# Site balance and coverages for CO and dissociated O2 on Pt(111)

## 1. Premises and conventions

I want the coverages of a surface on which one step is slow and every other step is fast in both directions. My working mechanism is

1. CO + \* ⇌ CO\*
2. O2 + \* ⇌ O2\*
3. O2\* + \* ⇌ 2 O\*
4. CO\* + O\* → CO2 + 2 \*

Here \* is a free site. Step 4 is the slow one. I take these premises:

- The surface has one type of site, and the number of sites is fixed.
- Each of CO\*, O2\* and O\* holds one site (monodentate species).
- Adsorbates are mixed at random and do not interact, so rates follow mass action in the coverages with constant coefficients. The number of neighbouring site pairs is absorbed into the rate constants of steps 3 and 4.
- The gas is ideal, with fixed partial pressures $p_{\rm CO}$ and $p_{\rm O_2}$. CO2 is removed from the gas, so step 4 has no reverse rate.
- The surface is in a steady state with nonnegative coverages.

The coverage $\theta_i$ is the number of adsorbed particles of species $i$ divided by the number of sites. It counts particles, so a species that holds $n_i$ sites blocks a fraction $n_i\theta_i$ of the surface. The free fraction is $\theta_*$. Rates are events per site and per time:

$$r_1=k_1p_{\rm CO}\theta_*-k_{-1}\theta_{\rm CO},\qquad r_2=k_2p_{\rm O_2}\theta_*-k_{-2}\theta_{\rm O_2},$$

$$r_3=k_3\theta_{\rm O_2}\theta_*-k_{-3}\theta_{\rm O}^2,\qquad r_4=k_4\theta_{\rm CO}\theta_{\rm O}.$$

In these equations $\theta_{\rm O_2}$ belongs to the adsorbed molecule and $\theta_{\rm O}$ to the adsorbed atom. The equilibrium constants are $K_j=k_j/k_{-j}$. Thus $K_1$ and $K_2$ are inverse pressures, and $K_3$ is a pure number.

## 2. Why each site type gives a conserved sum

For a moment I allow several site types and adsorbates of any size. Let $S_{ij}$ be the change in the number of surface species $i$ in one event of step $j$, with free sites counted as species. Gas molecules have no row in $S$. The coverages then obey

$$\frac{d\boldsymbol\theta}{dt}=S\,\mathbf r .$$

For site type $a$ I define a vector $\mathbf w_a$. Its entry for a species is the number of $a$-sites which one particle of that species holds. Its entry for a free $a$-site is 1, and its entry for a free site of another type is 0.

One event of step $j$ changes the total number of $a$-sites, free and occupied together, by $\sum_i w_{a,i}S_{ij}$. Sites are neither made nor destroyed, so this change is zero for every $j$:

$$\mathbf w_a^{T}S=0 .$$

So $\mathbf w_a$ is a left null vector of $S$. Multiplying the rate equation by it gives

$$\frac{d}{dt}\left(\mathbf w_a^{T}\boldsymbol\theta\right)=\mathbf w_a^{T}S\,\mathbf r=0,$$

whatever the rates are. The vectors of different site types are linearly independent, because each has a 1 at its own free site, where all the others have a 0.

If all coverages are divided by the same total number of sites, the conserved value is the fraction of sites that are of type $a$. With a single site type this fraction is 1, and the law reads

$$\theta_*+\sum_i n_i\theta_i=1 .$$

## 3. The matrix of the working mechanism

I order the species as \*, CO\*, O2\*, O\* and the steps as 1 to 4. Reading the changes off the mechanism, I get

$$S=\begin{pmatrix}-1&-1&-1&2\\ 1&0&0&-1\\ 0&1&-1&0\\ 0&0&2&-1\end{pmatrix},\qquad \mathbf w^{T}=(1,1,1,1).$$

Each column sums to zero, which is the statement $\mathbf w^TS=0$.

I also want to know whether another conservation law hides in $S$. The last three rows of the first three columns form the triangular block

$$M=\begin{pmatrix}1&0&0\\0&1&-1\\0&0&2\end{pmatrix},\qquad \det M=2 .$$

The first three columns are therefore independent. The fourth is minus the sum of column 1, half of column 2 and half of column 3. The rank is 3, and the left null space has dimension $4-3=1$. The site balance spans it, so this mechanism has no second independent linear conservation law of this kind.

The same relation among the columns fixes the steady state. The equation $S\mathbf r=0$ has a one-dimensional solution space, and with $r=r_4$ it gives

$$r_1=r,\qquad r_2=r_3=\tfrac12 r .$$

The halves arise because one O2 molecule supplies two O atoms, and each event of step 4 uses one.

## 4. What the slow step does

I insert these net rates into the mass-action expressions and solve each for a coverage:

$$\theta_{\rm CO}=K_1p_{\rm CO}\theta_*-\frac{r}{k_{-1}},$$

$$\theta_{\rm O_2}=K_2p_{\rm O_2}\theta_*-\frac{r}{2k_{-2}},$$

$$\theta_{\rm O}^2=K_3\theta_{\rm O_2}\theta_*-\frac{r}{2k_{-3}} .$$

Up to here nothing has been assumed about the size of $k_4$. Now I let $k_4\to0$ with all other rate constants and the pressures fixed. The site balance gives $\theta_{\rm CO}+\theta_{\rm O}\le1$. The product of two nonnegative numbers is at most the square of half their sum, so

$$0\le r=k_4\theta_{\rm CO}\theta_{\rm O}\le\frac{k_4}{4}.$$

Every term with $r$ in the three relations therefore goes to zero. What remains is

$$\theta_{\rm CO}=K_1p_{\rm CO}\theta_*,\qquad \theta_{\rm O_2}=K_2p_{\rm O_2}\theta_*,\qquad \theta_{\rm O}^2=K_3\theta_{\rm O_2}\theta_* .$$

These are the equilibrium conditions of steps 1 to 3.

I still have to show that the coverages themselves converge. They lie in a closed and bounded set, since they are nonnegative and sum to 1. Any sequence of steady states with $k_4\to0$ thus has a convergent subsequence. By continuity its limit obeys the three equilibrium conditions and the site balance. The next section shows that these equations have a single nonnegative solution. All convergent subsequences then share that limit, so the coverages converge to it.

## 5. Solving for the coverages

I substitute the second equilibrium condition into the third:

$$\theta_{\rm O}^2=K_2K_3p_{\rm O_2}\theta_*^2 .$$

Coverages are nonnegative, so I take the positive root:

$$\theta_{\rm O}=\sqrt{K_2K_3p_{\rm O_2}}\;\theta_* .$$

The product $K_{\rm O}=K_2K_3$ is the equilibrium constant of the summed reaction O2 + 2 \* ⇌ 2 O\*. 

All three adsorbate coverages are now proportional to $\theta_*$. The site balance becomes

$$\theta_*\left(1+K_1p_{\rm CO}+K_2p_{\rm O_2}+\sqrt{K_{\rm O}p_{\rm O_2}}\right)=1,$$

and hence

$$\boxed{\;\theta_*=\frac{1}{1+K_1p_{\rm CO}+K_2p_{\rm O_2}+\sqrt{K_{\rm O}p_{\rm O_2}}}\;}$$

The bracket is positive, so there is one solution, as the limit argument required. The other coverages follow by multiplication:

$$\theta_{\rm CO}=K_1p_{\rm CO}\theta_*,\qquad\theta_{\rm O_2}=K_2p_{\rm O_2}\theta_*,\qquad\theta_{\rm O}=\sqrt{K_{\rm O}p_{\rm O_2}}\,\theta_* .$$

Oxygen enters the denominator twice, linearly as the molecule and by a square root as the atom.

## 6. The same argument for a general set of equilibria

I now take one site type, $m$ adsorbed species and $m$ linearly independent equilibrated steps. Let $G_{gj}$ be the change in the number of gas molecules $g$ in one event of step $j$, negative when the molecule is consumed. Equal forward and reverse rates mean

$$\prod_k\theta_k^{S_{kj}}=K_j\prod_g p_g^{-G_{gj}},$$

where $k$ runs over the free site and all adsorbates.

I would like to combine these steps into the formation of a single species $i$ from gas and $n_i$ free sites. In terms of unit vectors, this formation changes the surface by $\mathbf e_i-n_i\mathbf e_*$. Such a combination exists for the following reason:

- Every column of $S$ is orthogonal to $\mathbf w$. The space orthogonal to $\mathbf w$ has dimension $m$, so the $m$ independent columns span it.
- The vector $\mathbf e_i-n_i\mathbf e_*$ is orthogonal to $\mathbf w$ too, because its product with $\mathbf w$ is $n_i-n_i=0$.

There are therefore unique coefficients $c_{ji}$ with $\sum_jS_{kj}c_{ji}=\delta_{ki}-n_i\delta_{k*}$. I raise the equilibrium condition of step $j$ to the power $c_{ji}$ and multiply over $j$:

$$\theta_i=\Phi_i\,\theta_*^{\,n_i},\qquad \Phi_i=\prod_j\left(K_j\prod_gp_g^{-G_{gj}}\right)^{c_{ji}} .$$

The factor $\Phi_i$ is the lumped product of equilibrium constants and pressures.

When all species are monodentate, $n_i=1$, and the site balance gives

$$\theta_*=\frac{1}{1+\sum_i\Phi_i},\qquad\theta_i=\frac{\Phi_i}{1+\sum_l\Phi_l}.$$

A molecule adsorbed whole in one step has $\Phi_i=K_ip_i$. A molecule X2 that splits in one step, X2 + 2 \* ⇌ X\* + X\*, has coefficient $\tfrac12$ and $\Phi_j=\sqrt{K_jp_j}$. With these two kinds of species the formula becomes

$$\theta_*=\frac1{1+\sum_iK_ip_i+\sum_j\sqrt{K_jp_j}} .$$

For the working mechanism the coefficients are the columns of

$$M^{-1}=\begin{pmatrix}1&0&0\\0&1&\tfrac12\\0&0&\tfrac12\end{pmatrix}.$$

Its last column says that O\* takes half of step 2 and half of step 3. This gives $\Phi_{\rm O}=(K_2p_{\rm O_2})^{1/2}K_3^{1/2}$, in agreement with section 5.

If some species hold more than one site, I have to solve

$$\theta_*+\sum_in_i\Phi_i\theta_*^{\,n_i}=1 .$$

The left side increases with $\theta_*$, from 0 at $\theta_*=0$ to at least 1 at $\theta_*=1$, so there is one root in this interval. For a single adsorbate on two sites with $\Phi>0$ the equation is quadratic, and its positive root is

$$\theta_*=\frac{\sqrt{1+8\Phi}-1}{4\Phi}.$$

The simple reciprocal formula thus rests on the premise $n_i=1$.

## 7. Consequence for the rate

To leading order in $k_4$, the rate of the working mechanism is

$$r=k_4K_1p_{\rm CO}\sqrt{K_{\rm O}p_{\rm O_2}}\;\theta_*^2 .$$

The two factors $\theta_*$ come from the two sites that the reacting pair occupies. Differentiating the boxed result gives

$$\frac{\partial\ln\theta_*}{\partial\ln p_{\rm CO}}=-\theta_{\rm CO},\qquad\frac{\partial\ln\theta_*}{\partial\ln p_{\rm O_2}}=-\theta_{\rm O_2}-\tfrac12\theta_{\rm O}.$$

The reaction orders are therefore

$$\frac{\partial\ln r}{\partial\ln p_{\rm CO}}=1-2\theta_{\rm CO},\qquad\frac{\partial\ln r}{\partial\ln p_{\rm O_2}}=\tfrac12-2\theta_{\rm O_2}-\theta_{\rm O}.$$

At fixed $p_{\rm O_2}$ the CO coverage rises with $p_{\rm CO}$. The rate thus passes through a maximum where $\theta_{\rm CO}=\tfrac12$, that is, at

$$p_{\rm CO}^{\max}=\frac{1+K_2p_{\rm O_2}+\sqrt{K_{\rm O}p_{\rm O_2}}}{K_1}.$$

## 8. Numerical illustration at 500 K

I apply the result to a model of Pt(111) at 500 K, with $p_{\rm CO}$ = 100 Pa and $p_{\rm O_2}$ = 200 Pa. The standard Gibbs energies of steps 1, 2 and 3 at this temperature are assumed parameters: −0.40 eV, 0.30 eV and −0.80 eV per event. They refer to gas at $p^\circ$ = 100000 Pa and to surface species whose activities equal their coverages. The numbers below are therefore results of the model.

With these conventions

$$K_1=\frac{e^{-\Delta G_1/k_BT}}{p^\circ},\qquad K_2=\frac{e^{-\Delta G_2/k_BT}}{p^\circ},\qquad K_3=e^{-\Delta G_3/k_BT}.$$

The three terms in the denominator beside the 1 are

- $K_1p_{\rm CO}$ = 10.8
- $K_2p_{\rm O_2}$ = 1.89 × 10⁻⁶
- $\sqrt{K_{\rm O}p_{\rm O_2}}$ = 14.8

To check the slow-step limit, I also solve the steady state at a finite rate. For this I assume $k_{-1}$ = 1000 s⁻¹, $k_{-2}$ = 10⁹ s⁻¹, $k_{-3}$ = 1000 s⁻¹ and a turnover rate $r$ = 0.01 s⁻¹. I put the three relations of section 4, with their $r$ terms, into the site balance and find $\theta_*$ numerically. The slow rate constant that belongs to this state is $k_4=r/(\theta_{\rm CO}\theta_{\rm O})$ = 0.0443 s⁻¹.

| Coverage | Slow-step limit | Finite rate |
|---|---|---|
| $\theta_*$ | 0.0376434 | 0.0376446 |
| $\theta_{\rm CO}$ | 0.405052 | 0.405056 |
| $\theta_{\rm O_2}$ | 7.12609 × 10⁻⁸ | 7.12584 × 10⁻⁸ |
| $\theta_{\rm O}$ | 0.557304 | 0.557299 |

The relative differences between the two columns are below 1 × 10⁻⁴.

In the slow-step limit the order in CO is 0.190 and the order in O2 is −0.0573. At this point the model's rate rises with the CO pressure and falls with the O2 pressure. Its maximum with respect to CO lies at $p_{\rm CO}^{\max}$ = 147 Pa, above the chosen CO pressure, as the positive CO order requires.

The coverages $\theta_{\rm CO}$, $\theta_{\rm O}$ and $\theta_*$ are compared with the scaled rate $r/k_4=\theta_{\rm CO}\theta_{\rm O}$ as the CO pressure varies, in the slow-step limit at 500 K and $p_{\rm O_2}$ = 200 Pa with the same Gibbs energies. As $p_{\rm CO}$ rises, CO\* takes the place of O\* and of free sites, and the rate peaks at $p_{\rm CO}^{\max}$, where $\theta_{\rm CO}=\tfrac12$.

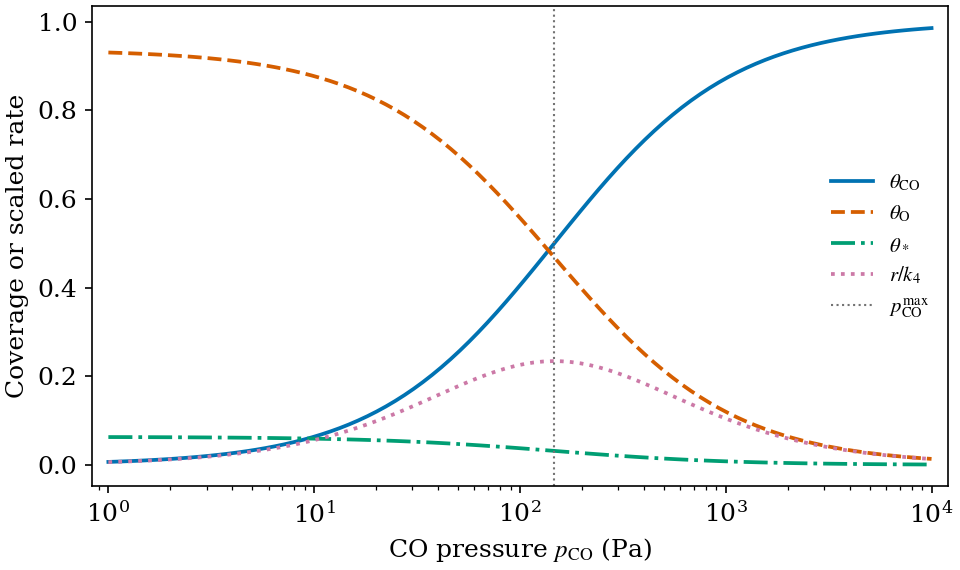

